# Near-threshold photocathode emittance

## Statement

Light of photon energy $h\nu$ falls on a flat metal cathode with effective work function $W$. The excess energy is

$$\Delta = h\nu - W > 0 .$$

Let the metal be at zero temperature, let the densities of states be constant over the energies involved, and let the transverse momentum be conserved at the surface. Under premises 1 to 6 below, the mean transverse energy of the emitted electrons is

$$\boxed{\;\mathrm{MTE} = \frac{h\nu - W}{3}\;}$$

and the normalised rms emittance in one transverse plane is

$$\boxed{\;\varepsilon_n = s\,\sqrt{\frac{h\nu - W}{3\,mc^2}}\;}$$

Here $s$ is the rms size of the emitting spot along one Cartesian axis, $m$ is the free-electron mass and $c$ is the speed of light.

Both formulas hold for every $\Delta$ that the premises admit. Near threshold they also hold to leading order when the constant weight of the electron states is replaced by any continuous weight that is positive at threshold. Both claims are proved below.

## Conventions

The axis $z$ points out of the metal, and $x$ and $y$ lie in its surface. Energies are measured from the potential floor inside the metal. The Fermi energy $E_F$ is therefore the height of the highest occupied state above this floor. The top of the surface barrier lies at

$$B = E_F + W .$$

An electron has energy $E$ before absorption and $K = E + h\nu$ afterwards. Its direction inside the metal is given by the polar angle $\theta$ from $z$ and the azimuth $\varphi$, and $\mu=\cos\theta$. The mean transverse energy is defined with both transverse components,

$$\mathrm{MTE} = \frac12\left\langle \frac{p_x^2+p_y^2}{m}\right\rangle .$$

The normalised rms emittance is defined with one of them. With the means of $x$ and $p_x$ subtracted,

$$\varepsilon_n = \frac{1}{mc}\sqrt{\langle x^2\rangle\langle p_x^2\rangle-\langle x\,p_x\rangle^2}. \tag{1}$$

It has the unit of length. Averages run over the emitted electrons, each counted once.

## Premises

1. **Occupation.** At zero temperature all states with $E\le E_F$ are filled and all states above are empty. The excess energy obeys $0<\Delta\le E_F$.
2. **Excitation.** One photon excites one electron. The densities of initial and final states and the transition strength are constant over the energies that contribute. The excited electrons are then spread uniformly in $K$.
3. **Directions.** The excited electrons have isotropic directions. Their momentum inside the metal satisfies $\tfrac12p^2/m=K$.
4. **Transport.** The probability of reaching the surface without a collision is the same for all electrons that can escape. Electrons that have collided are not counted.
5. **Surface.** The barrier depends on $z$ alone, so $p_x$ and $p_y$ are conserved. An electron passes if its normal energy $\tfrac12p_z^2/m$ reaches $B$, and is held back otherwise.
6. **Spot.** The cathode is uniform. An electron leaves at the lateral position where its photon was absorbed, and its momentum is independent of that position.

The premises on excitation, directions and transport assign equal weight to equal elements $dK\,d\mu\,d\varphi$. In particular, the constant densities of states fix the weight in energy, while the relation $\tfrac12p^2/m=K$ serves to convert energy and direction into momentum.

## Proof of the mean transverse energy

### Step 1: the electrons that escape

The normal energy inside the metal is $\tfrac12p_z^2/m = K\mu^2$. Premise 5 requires $K\mu^2\ge B$ for an electron moving outwards, hence

$$\mu \ge \mu_0(K) = \sqrt{\frac{B}{K}} . \tag{2}$$

Since $\mu\le1$, this needs $K\ge B$. The highest occupied initial state gives the upper limit

$$K \le E_F + h\nu = E_F + W + \Delta = B+\Delta .$$

The contributing energies therefore fill the interval $B\le K\le B+\Delta$. Their initial states fill $E_F-\Delta\le E\le E_F$, which lies above the potential floor because $\Delta\le E_F$. The final states lie above $E_F$ and are empty, as the transition requires.

### Step 2: the number of escaping electrons

The azimuth contributes the same factor $2\pi$ to the number and to the summed transverse energy, so it cancels in their ratio. Without this factor and the constant weight, the number is

$$N=\int_B^{B+\Delta}\!dK\int_{\mu_0}^{1}\!d\mu
=\int_B^{B+\Delta}\left(1-\sqrt{\frac{B}{K}}\right)dK .$$

Set $a=\sqrt{B}$ and $b=\sqrt{B+\Delta}$. The antiderivative of $K^{-1/2}$ is $2\sqrt K$, so

$$N = b^2-a^2-2a(b-a) = (b-a)^2 . \tag{3}$$

### Step 3: their summed transverse energy

Inside the metal the transverse energy is $K\sin^2\theta=K(1-\mu^2)$. By premise 5 it has the same value outside. The sum in the units used for $N$ is

$$T=\int_B^{B+\Delta}\!dK\;K\int_{\mu_0}^{1}(1-\mu^2)\,d\mu .$$

The inner integral is

$$\int_{\mu_0}^{1}(1-\mu^2)\,d\mu=\frac23-\mu_0+\frac{\mu_0^3}{3}.$$

With $\mu_0=a/\sqrt K$, multiplication by $K$ gives

$$T=\int_{a^2}^{b^2}\left(K\cdot\frac23-a\sqrt K+\frac{a^3}{3\sqrt K}\right)dK .$$

Integrating term by term,

$$T=\frac{b^4-a^4}{3}-\frac{2a(b^3-a^3)}{3}+\frac{2a^3(b-a)}{3}.$$

Collecting the powers,

$$T=\frac{b^4-2ab^3+2a^3b-a^4}{3}.$$

The numerator factorises. Indeed,

$$(b-a)^3(b+a)=(b^3-3ab^2+3a^2b-a^3)(b+a)=b^4-2ab^3+2a^3b-a^4 ,$$

because the two terms in $a^2b^2$ cancel. Hence

$$T=\frac{(b-a)^3(b+a)}{3}. \tag{4}$$

### Step 4: the ratio

Dividing (4) by (3),

$$\mathrm{MTE}=\frac TN=\frac{(b-a)(b+a)}{3}=\frac{b^2-a^2}{3}=\frac{\Delta}{3}. \tag{5}$$

The barrier height $B$ has dropped out. The mean transverse energy thus depends on the photon energy and the effective work function through their difference, and the Fermi energy enters through the condition $\Delta\le E_F$. $\square$

## Proof of the emittance

The weight of the states does not depend on $\varphi$, and $\tfrac12p_x^2/m=K(1-\mu^2)\cos^2\varphi$. The azimuthal mean of $\cos^2\varphi$ is $1/2$. Therefore

$$\langle p_x^2\rangle = m\,\mathrm{MTE}=\frac{m\Delta}{3}. \tag{6}$$

The same symmetry gives $\langle p_x\rangle=0$. Put the origin of $x$ at the centre of the emitted distribution, so that $\langle x\rangle=0$ and $\langle x^2\rangle=s^2$. By premise 6 position and momentum are independent, and the mixed mean factorises:

$$\langle x\,p_x\rangle=\langle x\rangle\langle p_x\rangle=0 .$$

Inserting these means into definition (1),

$$\varepsilon_n=\frac{s}{mc}\sqrt{\frac{m\Delta}{3}}=s\sqrt{\frac{\Delta}{3mc^2}} . \tag{7}$$

This is the stated emittance. $\square$

For one-photon emission from a uniform cathode, the emitted density is proportional to the absorbed intensity, so $s$ is the rms size of the absorbed light spot. If a disk of radius $R_0$ is lit uniformly, then

$$s^2=\frac{1}{\pi R_0^2}\int_0^{2\pi}\!\cos^2\varphi\,d\varphi\int_0^{R_0}r^3\,dr=\frac{R_0^2}{4},$$

and $s=R_0/2$ is to be inserted in (7).

## Other weights near threshold

Let each element $dK\,d\mu$ carry a positive weight $g(K,\mu)$ in place of a constant. Such a weight can describe energy-dependent densities of states or a transport probability that depends on direction. Let $g_-$ and $g_+$ be the smallest and largest values of $g$ on the escape region

$$B\le K\le B+\Delta,\qquad \sqrt{B/K}\le\mu\le1 .$$

The transverse energy is nowhere negative. The weighted sum of transverse energies therefore lies between $g_-T$ and $g_+T$, and the weighted number lies between $g_-N$ and $g_+N$. Their ratio obeys

$$\frac{g_-}{g_+}\,\frac{\Delta}{3}\;\le\;\mathrm{MTE}_g\;\le\;\frac{g_+}{g_-}\,\frac{\Delta}{3}. \tag{8}$$

Now let $\Delta\to0$ at fixed $B$. The escape region shrinks to the point $K=B$, $\mu=1$. If $g$ is continuous and positive there, $g_+/g_-\to1$, and

$$\lim_{\Delta\to0}\frac{\mathrm{MTE}_g}{\Delta}=\frac13 .$$

Near threshold the factor one third thus follows from the shape of the escape region.

**Weight $g=\mu$.** On the escape region $\mu$ lies between $\sqrt{B/(B+\Delta)}$ and 1. Relation (8) confines the mean transverse energy to within a factor $\sqrt{1+\Delta/B}$ of $\Delta/3$, upwards or downwards.

**Weight $g=K\mu$.** This is the weight of a free-electron momentum distribution counted by its flux through the surface: $d^3p$ is proportional to $\sqrt K\,dK\,d\mu$, and $p_z$ contributes $\sqrt K\,\mu$. Take the transverse energy $\epsilon=K(1-\mu^2)$ as a variable at fixed $K$. Then $\tfrac12|d\epsilon|=K\mu\,|d\mu|$, and the weighted element becomes

$$K\mu\,dK\,d\mu\;\to\;\tfrac12\,dK\,d\epsilon .$$

With $w=K-B$, condition (2) reads $0\le\epsilon\le w\le\Delta$. The electrons fill a triangle uniformly in the plane of $w$ and $\epsilon$. Its corners have $\epsilon=0$, $0$ and $\Delta$, and the mean of $\epsilon$ over a uniform triangle is the mean over its corners. This again gives $\Delta/3$, for every admitted $\Delta$.

## The effective work function in a pulling field

Let $\phi$ be the work function without an applied field. An external field of magnitude $F$ pulls electrons away from the cathode. For a flat, ideally conducting surface the classical image force on an electron at distance $z$ is $e^2/(16\pi\varepsilon_0z^2)$, directed towards the metal. Relative to the vacuum level without the field, the potential energy is

$$U(z)=-\frac{e^2}{16\pi\varepsilon_0 z}-eFz . \tag{9}$$

Its derivative vanishes when $e^2/(16\pi\varepsilon_0z^2)=eF$, that is at

$$z_0=\sqrt{\frac{e}{16\pi\varepsilon_0F}} .$$

The second derivative of $U$ is negative for $z>0$, so this point is the maximum. Both terms of (9) are equal there, and

$$U(z_0)=-2eFz_0=-\sqrt{\frac{e^3F}{4\pi\varepsilon_0}} .$$

The barrier top is lowered by this amount:

$$W=\phi-\sqrt{\frac{e^3F}{4\pi\varepsilon_0}} . \tag{10}$$

The potential (9) depends on $z$ alone, as premise 5 requires. The pulling field therefore acts on the emittance through $W$.

## Consequences for setting a source

**Spot size and excess energy.** Equation (7) is linear in $s$ and grows as $\sqrt\Delta$. Halving the emittance requires half the spot size at fixed $\Delta$, or one quarter of the excess energy at fixed $s$.

**Sensitivity to the work function.** At fixed photon energy and spot size, differentiation of the logarithm of (7) gives

$$\frac{\partial\ln\varepsilon_n}{\partial W}=-\frac{1}{2\Delta}. \tag{11}$$

The relative change of emittance per unit change of $W$ grows as threshold is approached.

**Cost in emitted charge.** Keep the photon energy and the number of absorbed photons fixed, and vary $W$. Write $\eta=E_F+h\nu=B+\Delta$. The emitted number is then proportional to

$$N=\left(\sqrt\eta-\sqrt{\eta-\Delta}\right)^2 .$$

For small $\Delta$, $\sqrt{\eta-\Delta}=\sqrt\eta-\Delta/(2\sqrt\eta)+O(\Delta^2)$, so $N\to\Delta^2/(4\eta)$. Replacing $\Delta$ by $3mc^2\varepsilon_n^2/s^2$ from (7),

$$N\;\to\;\frac{9\,(mc^2)^2}{4\eta}\,\frac{\varepsilon_n^4}{s^4}. \tag{12}$$

In this limit, halving the emittance at fixed spot size through $W$ divides the emitted charge by 16.

## Numerical illustration: magnesium under ultraviolet light

A flat magnesium cathode serves as the electron source of a lithography column. The light has a vacuum wavelength of 266 nm, the pulling field is 10⁷ V/m and the rms spot size is 0.05 mm. The compiled work function of polycrystalline magnesium is 3.66 eV (Tran 2019). The model uses an assumed Fermi energy of 7 eV above the potential floor. Premises 1 to 6 are applied to this cathode, so the results are those of the model.

**Photon energy.** $h\nu=hc/\lambda$ gives 4.66 eV.

**Effective work function.** Equation (10) gives a lowering of 0.120 eV, with the barrier top 6.00 nm from the surface. Hence $W$ = 3.54 eV.

**Excess energy.** $\Delta=h\nu-W$ = 1.12 eV. It is positive and smaller than the assumed Fermi energy, as premise 1 demands.

**Mean transverse energy.** Equation (5) gives $\Delta/3$ = 0.374 eV.

**Emittance.** With $mc^2$ = 5.11 × 10⁵ eV, the ratio of emittance to spot size is

$$\frac{\varepsilon_n}{s}=\sqrt{\frac{\Delta}{3mc^2}},$$

which equals 8.55 × 10⁻⁴. The normalised rms emittance is therefore **42.8 nm**.

**Escape region.** From (2), the widest internal escape angle is $\arccos\sqrt{B/(B+\Delta)}$ = 18.1 degrees. With the weight $g=\mu$ in place of the constant weight, numerical integration over the escape region lowers the mean transverse energy by 0.839 percent. This lies within the bound (8).

**Effect of the field.** Without the pulling field, $W=\phi$ and the same spot gives 40.4 nm. The field raises the emittance because it lowers the barrier and so increases the excess energy.

The plot below shows the emittance from (7) against the wavelength, with the pulling field of 10⁷ V/m and without it, for the fixed spot size of 0.05 mm and work function $\phi$ = 3.66 eV. Both curves fall towards longer wavelengths, where the photon energy approaches threshold. The gap between them widens there, as the sensitivity (11) implies.

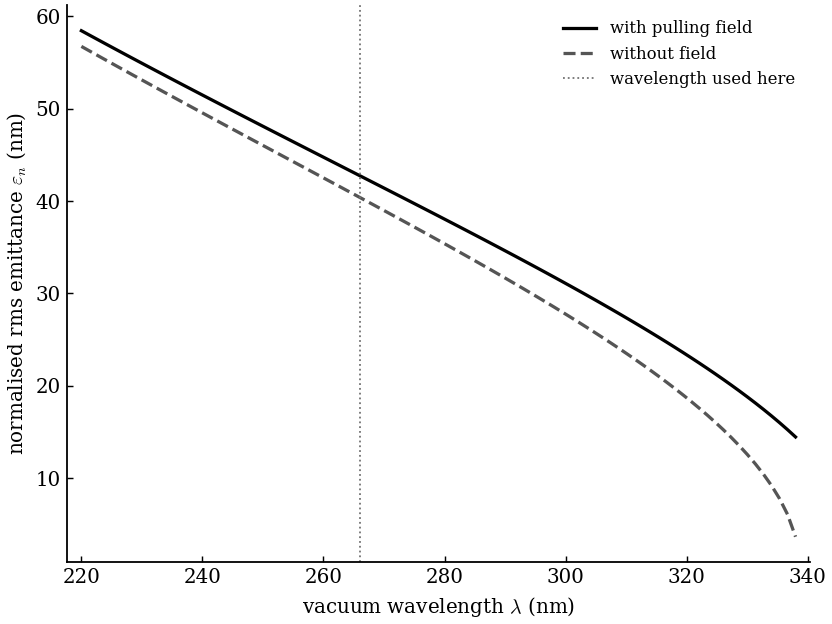

